How does one compute the force on electrons in a thin layer under a metal gate when their density changes abruptly? The simplest rule, the local law, makes the swing $U$ (gate voltage above threshold, minus channel potential) at each point proportional to the density there. A non-local method instead cuts the layer into strips and adds their forces, including those of their images in the gate. It has two settings: the gate distance $d$ and a softening length $\ell$, which stands in for the layer's thickness.

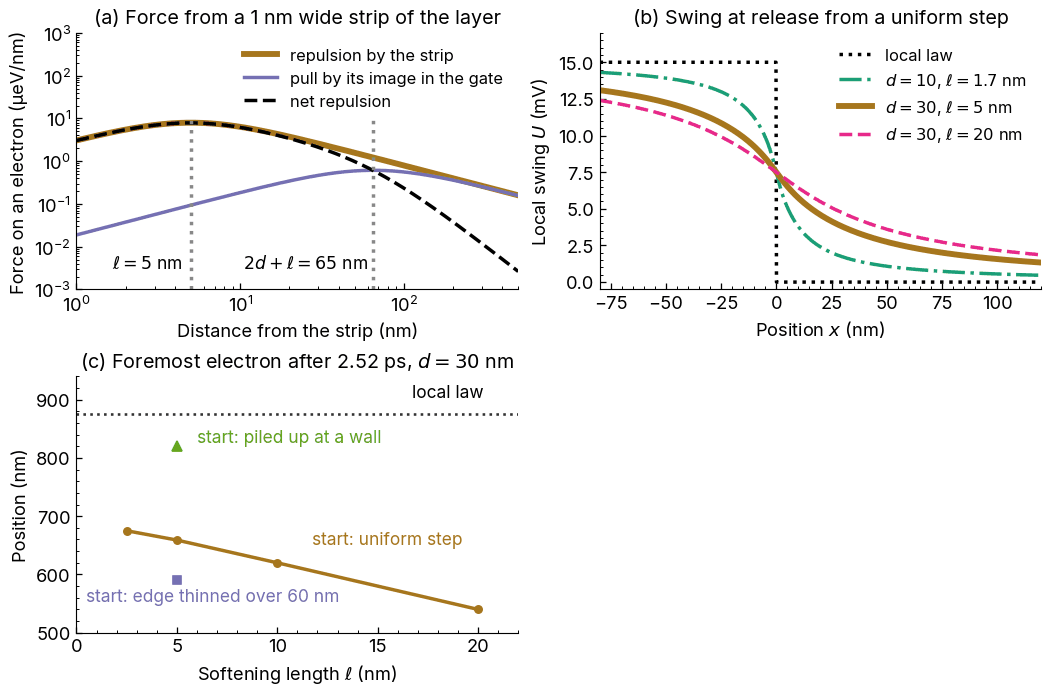

In panel (a), the dotted verticals mark where each setting acts. Below $\ell$, softening weakens the repulsion; beyond $2d+\ell$, the image nearly cancels it. Between them the force falls roughly as $K/x$, with $x$ the distance from the strip. Since the softened repulsion peaks at $K/2\ell$, the height of the olive maximum gives $K\approx80$ µeV for a strip of width $w=1$ nm.

Now release a half-plane of such strips, filled up to $x=0$. The sum of their forces on an electron at the edge is

$$F=\frac{K}{w}\ln\frac{2d+\ell}{\ell}\approx (80\ \text{µeV/nm})\,\ln 13\approx 205\ \text{µeV/nm}.$$

This is the steepness of the solid curve in (b) at $x=0$. Raising $\ell$ fourfold, to 20 nm, changes the logarithm to $\ln4$ and leaves a little over half the force. Shrinking both lengths threefold does something else: it only compresses the profile. Compare the teal curve at 20 nm with the solid one at 60 nm. This joint shrinking leads back to the local law.

Panel (c) follows the foremost electron in classical simulations of a GaAs layer, without lattice drag or electron-gas pressure. Compare the fall of the olive line over all four values of $\ell$ with the height between square and triangle at a single $\ell$. The starting profile matters more than the softening over the range drawn. It is therefore a third setting, and the uniform step is a choice too: electrons held at rest by a hard wall would pile up against it.